Appendix A. Limits and scaling of static pull-in with a stretching-stiffened spring

A.1 Model and dimensionless groups

A movable electrode of area A faces a fixed electrode across a vacuum gap of rest width g. Its displacement x is counted toward the fixed electrode, with 0 ≤ x < g. SI units are used. Four premises define the lumped model. The gap is uniform over the electrode and fringing fields are left out, so the capacitance is ε₀A/(g − x). A source holds the potential difference V across the gap. This voltage rises from zero slowly enough for the electrode to stay in equilibrium. The restoring force is kx + k₃x³, with k > 0 and k₃ > 0.

The potential energy, including the work of the source, is

W = kx²/2 + k₃x⁴/4 − ε₀AV²/[2(g − x)],

and dW/dx = 0 gives

kx + k₃x³ = ε₀AV²/[2(g − x)²].  (A1)

This relation connects five quantities, x, g, k, k₃ and ε₀AV², whose dimensions are built from force and length. By the Buckingham theorem three independent groups remain. We choose

u = x/g,  β = k₃g²/k,  λ = ε₀AV²/(2kg³).

The stiffening parameter β is the ratio of the cubic to the linear force at a displacement of one full gap. Equation (A1) becomes

λ = Λ(u) = (u + βu³)(1 − u)².  (A2)

Pull-in, marked by the subscript p, is the point at which the equilibrium loses stability. This condition removes one more group, so uₚ and λₚ are functions of β alone.

A.2 The pull-in point for arbitrary β

At an equilibrium the net stiffness is d²W/dx² = kΛ′(u)/(1 − u)², where the prime denotes the derivative. Differentiating (A2) gives

Λ′(u) = (1 − u)P(u),  P(u) = 1 − 3u + βu²(3 − 5u).

The equilibrium is stable where P > 0. Pull-in occurs at P = 0, or in dimensional form

k(g − 3x) + k₃x²(3g − 5x) = 0.  (A3)

For 0 ≤ u ≤ 1/3 neither 1 − 3u nor βu²(3 − 5u) is negative, and they do not vanish together, so P > 0. For u ≥ 3/5 the same argument with reversed signs gives P < 0. Solving P = 0 for β and inserting the result in (A2) yields the pull-in point in parametric form:

β = (3uₚ − 1)/[uₚ²(3 − 5uₚ)],  λₚ = 2uₚ(1 − uₚ)³/(3 − 5uₚ).  (A4)

The slope of the first relation is

dβ/duₚ = 6(5uₚ² − 4uₚ + 1)/[uₚ³(3 − 5uₚ)²].  (A5)

The quadratic in the numerator has a negative discriminant, so the slope is positive. Hence each β has a single pull-in point, and uₚ rises monotonically from 1/3 to 3/5 as β goes from zero to infinity. Every displacement below xₚ is stable, and the limit of stable travel obeys

g/3 < xₚ < 3g/5.

Let q be the share of the restoring force carried by the cubic term at pull-in. From (A4),

q = βuₚ²/(1 + βuₚ²) = (3uₚ − 1)/[2(1 − uₚ)],  uₚ = (1 + 2q)/(3 + 2q).  (A6)

Since λₚ is the maximum of Λ over u, the shift of uₚ drops out of its first derivative with respect to β:

dλₚ/dβ = uₚ³(1 − uₚ)²,  d ln λₚ/d ln β = q.  (A7)

With Vₚ² = 2kg³λₚ/(ε₀A), the local scaling exponents of the pull-in voltage follow:

∂ ln Vₚ/∂ ln g = 3/2 + q,  ∂ ln Vₚ/∂ ln k = (1 − q)/2,  ∂ ln Vₚ/∂ ln k₃ = q/2.  (A8)

The share q runs from 0 to 1, so the gap exponent runs from 3/2 to 5/2.

A.3 Weak stiffening, β ≪ 1

Write P = 0 as 3u − 1 = βH(u), with H = 3u² − 5u³. At u = 1/3, H = 4/27 and H′ = 1/3. Inserting u = 1/3 + u₁β + u₂β² and comparing powers of β gives 3u₁ = 4/27 and 3u₂ = u₁/3. Therefore

uₚ = 1/3 + 4β/3⁴ + 4β²/3⁶ + O(β³).  (A9)

The function u³(1 − u)² in (A7) has the value 4/243 and the slope 8/81 at u = 1/3. Integrating (A7) from λₚ = 4/27 at β = 0 gives

λₚ = (4/27)[1 + β/9 + 4β²/3⁵ + O(β³)].

Its square root gives the voltage,

Vₚ = V₀[1 + β/18 + 13β²/(2³·3⁵) + O(β³)],  V₀ = √[(2/3)³kg³/(ε₀A)].  (A10)

Here V₀ is the pull-in voltage of the linear spring. To first order the relative gain in travel is 4β/27, and the relative rise in voltage is β/18.

A.4 Strong stiffening, β ≫ 1

Now write P = 0 as 3 − 5u = M(u)/β, with M = (3u − 1)/u². At u = 3/5, M = 20/9 and M′ = 25/27. Inserting u = 3/5 + v₁/β + v₂/β² gives −5v₁ = 20/9 and −5v₂ = 25v₁/27, so

uₚ = 3/5 − 4/(9β) + 20/(3⁵β²) + O(β⁻³).  (A11)

The ratio λₚ/β is the maximum of (u³ + u/β)(1 − u)², which equals 2²·3³/5⁵ at 1/β = 0. Its derivative with respect to 1/β is uₚ(1 − uₚ)², a function with the value 12/5³ and the slope −8/25 at 3/5. Integration in 1/β gives

λₚ = 2²·3³β/5⁵ + 12/5³ + 16/(15²β) + O(β⁻²),

Vₚ = V∞[1 + 25/(18β) + 5³/(2³·3⁵β²) + O(β⁻³)],  V∞ = √[6³k₃g⁵/(5⁵ε₀A)].  (A12)

The linear stiffness has dropped out of V∞. Letting k tend to zero at fixed k₃ therefore leaves a finite pull-in voltage.

A.5 Crossovers in β

Four criteria locate the change from one regime to the other. The first three follow from (A4).

The tangent stiffnesses k and 3k₃xₚ² are equal when uₚ = 3/7, at β = 49/27 ≈ 1.81.

The travel is halfway between its bounds when uₚ = 7/15, at β = 5·3³/7² ≈ 2.76.

The forces kxₚ and k₃xₚ³ are equal when uₚ = 1/2, at β = 4. There λₚ = 1/4 and the gap exponent is 2.

The asymptotic voltages obey V∞²/V₀² = 3⁶β/5⁵ and are equal at β ≈ 4.29.

We take the equal-force value β = 4 as the crossover. The function Λ is a sum of two positive terms whose maxima, 4/27 and 2²·3³β/5⁵, lie at different u. Its maximum exceeds each of these and is less than their sum, so for every β

max(V₀, V∞) < Vₚ < √(V₀² + V∞²).

The larger asymptote thus falls short of Vₚ by a factor below √2. Where the asymptotes cross, the factor is 1.32. Table A1 compares the truncated series with the solution of (A4).

How closely does the pull-in voltage follow its two asymptotes? The plot shows Vₚ from (A4) against β, together with V₀, V∞ and the upper bound √(V₀² + V∞²), all divided by V₀. The voltage passes smoothly from V₀ toward V∞ while staying between its bounds, and its ratio to the larger asymptote is greatest, 1.32, where the asymptotes cross at β ≈ 4.29.

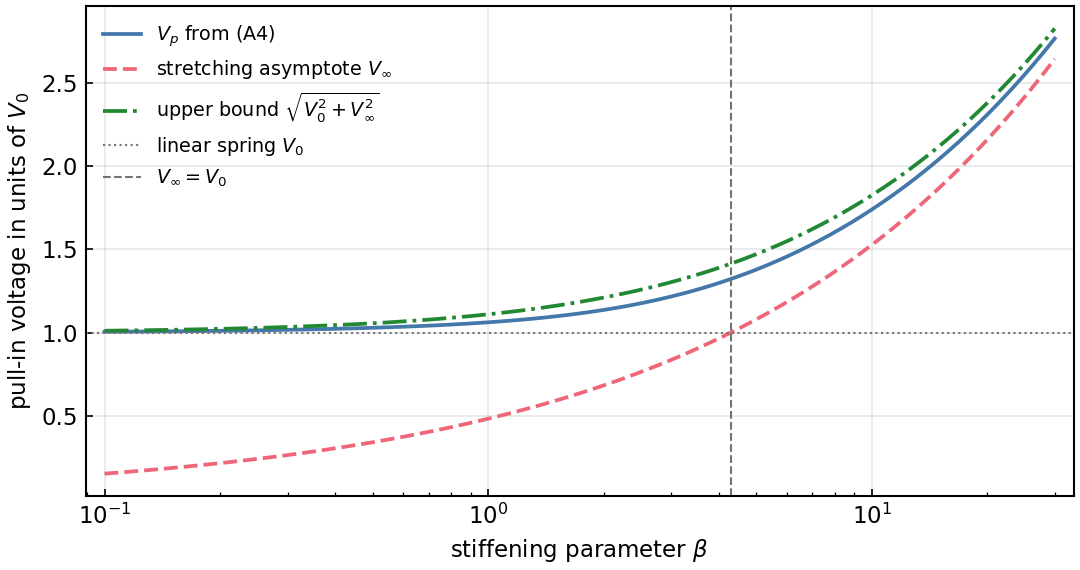

Table A1. Travel and voltage across the crossover. The series (A10) and (A12) are divided by V₀.

β     uₚ      (A9)    (A11)   Vₚ/V₀   (A10)   (A12)
1     0.386   0.388   0.238   1.062   1.062   1.185
2     0.437   0.454   0.398   1.137   1.138   1.168
4     0.500   0.619   0.494   1.299   1.329   1.305
8     0.546   1.080   0.546   1.604   1.872   1.605

A.6 Small voltage and the approach to pull-in

For u ≪ 1 and βu² ≪ 1, inversion of λ = u − 2u² + (1 + β)u³ + … gives

u = λ + 2λ² + (7 − β)λ³ + O(λ⁴).

The displacement starts as V². The narrowing of the gap enters at order V⁴, and stretching at order V⁶.

The cubic force overtakes the linear one at u = 1/√β, which lies on the stable branch when β > 4. For β ≫ 1 there is then an intermediate range 1/√β ≪ u ≪ 1. Write (A2) as βu³[1 + 1/(βu²)](1 − u)² = λ and take the cube root. With u₀ = (λ/β)^(1/3), the leading corrections are

u ≈ u₀[1 + 2u₀/3 − 1/(3βu₀²)].

In this range the displacement grows as V^(2/3).

Near pull-in, λₚ − λ ≈ |Λ″(uₚ)|(uₚ − u)²/2. Evaluating Λ″ with (A4) gives

uₚ − u ≈ Γ√(1 − λ/λₚ),  Γ = uₚ(1 − uₚ)√[2/(3(5uₚ² − 4uₚ + 1))].

The coefficient Γ is finite and positive for every β. It tends to 0.385 for weak and to 0.310 for strong stiffening. The net stiffness is proportional to Λ′(u) ≈ |Λ″(uₚ)|(uₚ − u), so it too vanishes as √(1 − λ/λₚ). Stretching moves the pull-in point and leaves this exponent unchanged.

A.7 The clamped bridge

Consider a bridge of length L, width w and thickness t, clamped to immovable anchors. We treat it as a linearly elastic Euler–Bernoulli beam with small slopes, in uniaxial stress, with Young's modulus E and I = wt³/12. Its residual stress σ is positive in tension. The fixed electrode has length ℓ and is centred under the bridge, so A = wℓ.

A deflection y(s), with s running from 0 to L, lengthens the beam by ½∫y′² ds. The energies of bending, of work against the residual stress and of stretching add to

U = (EI/2)∫y″² ds + (σwt/2)∫y′² ds + [Ewt/(2L)](½∫y′² ds)².

Two further premises reduce the bridge to the lumped model. The shape is prescribed as y = xφ(s), with φ = sin²(πs/L). The gap over the electrode is set equal to its midpoint value g − x. Sections A.9 and A.10 lift these premises one at a time.

With ∫y″² ds = 2π⁴x²/L³ and ∫y′² ds = π²x²/(2L), the energy is U = kx²/2 + k₃x⁴/4, where

k = [π⁴Ewt³/(6L³)](1 + S),  k₃ = π⁴Ewt/(2L)³,

S = σ/σ₀,  σ₀ = π²Et²/(3L²).

The premise k > 0 requires S > −1; the straight bridge buckles at σ = −σ₀. The stiffening parameter is

β = 3g²/[4t²(1 + S)].  (A13)

The relative travel therefore depends on two groups, g/t and S. Without residual stress it is independent of E, L and w. A gap larger than the thickness then means β > 3/4, and hence uₚ > 0.373. The crossover β = 4 lies at

g/t = 4√[(1 + S)/3],  (A14)

which is 2.31 for S = 0. A second crossover, S = 1, separates a linear stiffness dominated by bending from one dominated by tension. Inserting k, k₃ and (A13) in (A10) and (A12) gives three regimes with their leading corrections.

Bending, for |S| ≪ 1 and g ≪ t:

Vₚ ≈ √[4π⁴Et³g³/(81ε₀ℓL³)] × [1 + S/2 + g²/(24t²)].

Tension, for S ≫ 1 and S ≫ g²/t²:

Vₚ ≈ √[4π²σtg³/(27ε₀ℓL)] × [1 + 1/(2S) + g²/(24t²S)].

Stretching, for g²/t² ≫ 1 + S:

Vₚ ≈ √[27π⁴Etg⁵/(5⁵ε₀ℓL³)] × [1 + 50(1 + S)t²/(27g²)].

The width cancels in all three. For S ≫ 1, (A13) becomes β ≈ π²Eg²/(4σL²), which is independent of thickness, so sufficient tension restores the travel g/3 at any g/t. In the opposite limit S → −1, β diverges and the travel tends to 3g/5 at any g/t. If all lengths are multiplied by one factor at fixed E and σ, then S, β and uₚ are unchanged and Vₚ is multiplied by that factor.

A.8 Numbers for a gold bridge

The compiled room-temperature elastic constants of gold (Blaschke) are C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa and C₄₄ = 42 GPa. We model the bridge as an isotropic aggregate of grains. Its bulk modulus is K = (C₁₁ + 2C₁₂)/3, and its shear modulus G is taken as the mean of the Voigt and Reuss averages,

(C₁₁ − C₁₂ + 3C₄₄)/5  and  5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

This gives G = 27.6 GPa and E = (G⁻¹/3 + K⁻¹/9)⁻¹ = 78.6 GPa.

The assumed dimensions are L = 300 μm, w = 30 μm, t = 1 μm, g = 3 μm and ℓ = 30 μm. The results below belong to this model bridge. At zero residual stress, k = 1.42 N/m, k₃ = 1.06 × 10¹² N/m³ and β = 6.75. Pull-in occurs at xₚ = 1.61 μm and Vₚ = 57.1 V. The cubic term carries the share q = 0.661 of the force, so the bridge lies on the stretching side of the crossover. The asymptotes are V₀ = 37.7 V and V∞ = 47.4 V, and the first correction in (A12) raises the latter to 57.1 V.

Table A2 varies the gap and the stress about this case. The stress scale is σ₀ = 2.87 MPa.

Table A2. The model bridge at assumed gaps and residual stresses, from (A4), (A8) and (A13).

g (μm); σ (MPa); β; xₚ/g; Vₚ (V); gap exponent
1.5; 0; 1.69; 0.422; 14.8; 1.73
3; 0; 6.75; 0.537; 57.1; 2.16
6; 0; 27; 0.584; 282; 2.40
3; −2; 22.2; 0.580; 50.3; 2.38
3; 10; 1.51; 0.413; 87.8; 1.70
3; 50; 0.367; 0.352; 165; 1.54

By (A14), a tension of 1.98 MPa brings the bridge with the 3 μm gap to the crossover. In the last row β is below 1, although the gap exceeds the thickness.

Temperature enters through S. Take the anchor separation, the gap and E as fixed, and use the compiled linear expansion coefficient of gold at room temperature, α = 14.2 ppm/K (Kaye and Laby). Warming by ΔT changes σ by −EαΔT and thus changes S by −ΔT/Θ, where

Θ = π²t²/(3αL²) = 2.57 K.

An initially unstressed bridge reaches buckling when warmed by Θ, and reaches the crossover when cooled by 1.77 K. From (A8),

d ln Vₚ/dT = −(1 − q)/[2(1 + S)Θ].

At S = 0 the pull-in voltage falls by 6.59 percent per kelvin. Stretching reduces this relative sensitivity by the factor 1 − q = 0.339 compared with a linear spring of the same k.

A.9 Electrode length

Keep the shape φ, but let the local gap be g − xφ(s). The capacitance is then ε₀w∫ds/(g − xφ), taken over the electrode. A new group η = ℓ/L appears, and (A2) is replaced by

u + βu³ = λ⟨φ/(1 − uφ)²⟩,  (A15)

where the brackets denote the average over the electrode and u refers to the midpoint.

For η ≪ 1 the mean shape is m = ⟨φ⟩ = 1 − δ + O(η⁴), with δ = π²η²/12. The variance of φ is of order η⁴, so to order η² we may replace φ by m. In the variable mu, (A15) then has the form (A2), with β replaced by β/m² and λ by m²λ. Expanding in δ and using (A7) gives the shifts

Δuₚ ≈ δ(uₚ + 2β duₚ/dβ),  ΔVₚ/Vₚ ≈ δ(1 + q).

Both are positive by (A5) and (A6). For the unstressed model bridge, η = 0.10, and they amount to Δuₚ = 0.0054 and a voltage rise of 1.4 percent.

For η = 1, ⟨1/(1 − uφ)⟩ = 1/√(1 − u). Differentiating with respect to u shows that the average in (A15) is 1/[2(1 − u)^(3/2)]. Thus λ = 2(u + βu³)(1 − u)^(3/2), and its maximum satisfies

2 − 5u + 3βu²(2 − 3u) = 0.

The sign argument of Section A.2 now places the midpoint travel between 2g/5 and 2g/3. The bounds g/3 and 3g/5 are therefore tied to the premise of a uniform gap. With a full-length electrode the unstressed model bridge pulls in at u = 0.620 and 31.7 V. For η slightly below 1, the uncovered ends have φ ≈ π²s²/L², with s measured from the nearer anchor. They subtract π²(1 − η)³/12 from η⟨φ/(1 − uφ)²⟩, so the force changes at third order in 1 − η.

A.10 Freedom of the beam shape

Return to the uniform gap, concentrate the electrostatic force F at the midpoint, and leave the shape free. Take σ ≥ 0 and let N be the total axial tension. On the left half of the beam, force balance gives Ny′ − EIy‴ = F/2, with y′ = 0 at s = 0 and s = L/2. With z = (L/4)√[N/(EI)], the solution is

y′ = [F/(2N)][1 − cosh(z(4s/L − 1))/cosh z].

Integration gives x = FLa/(4N) and, over the whole beam, ∫y′² ds = 4x²D/(La²), where

a = 1 − (tanh z)/z,  D = (3a − tanh² z)/2.

The stretching condition N = σwt + [Ewt/(2L)]∫y′² ds then yields the spring law in parametric form:

x²/t² = (4z² − π²S)a²/(6D),  F = 16Ewt³z²x/(3L³a).  (A16)

For S = 0 and z ≪ 1, a = z²/3 − 2z⁴/15 + … and D/a² → 6/5. Hence z² ≈ 9x²/(5t²), and

F ≈ (16Ewt³/L³)x[1 + 18x²/(25t²)].

For z ≫ 1, a ≈ 1 − 1/z and D ≈ 1 − 3/(2z), so

F ≈ (4σwt/L)(1 + 1/z)x + (8Ewt/L³)[1 + 3/(2z)]x³.

The law takes the form kx + k₃x³ in both limits, with different coefficients. The three regimes of Section A.7 keep their scaling exponents and their limiting travels, g/3 for bending and tension and 3g/5 for stretching. Their leading voltages are multiplied by √96/π² = 0.993 for bending, √8/π = 0.900 for tension and 8/π² = 0.811 for stretching.

Between the limits, pull-in is found by maximising F(g − x)² along (A16). For the unstressed gold model bridge the maximum lies at z = 2.08, with xₚ/g = 0.525 and Vₚ = 55.0 V. The prescribed shape gives 0.537 and 57.1 V, a voltage higher by 3.8 percent.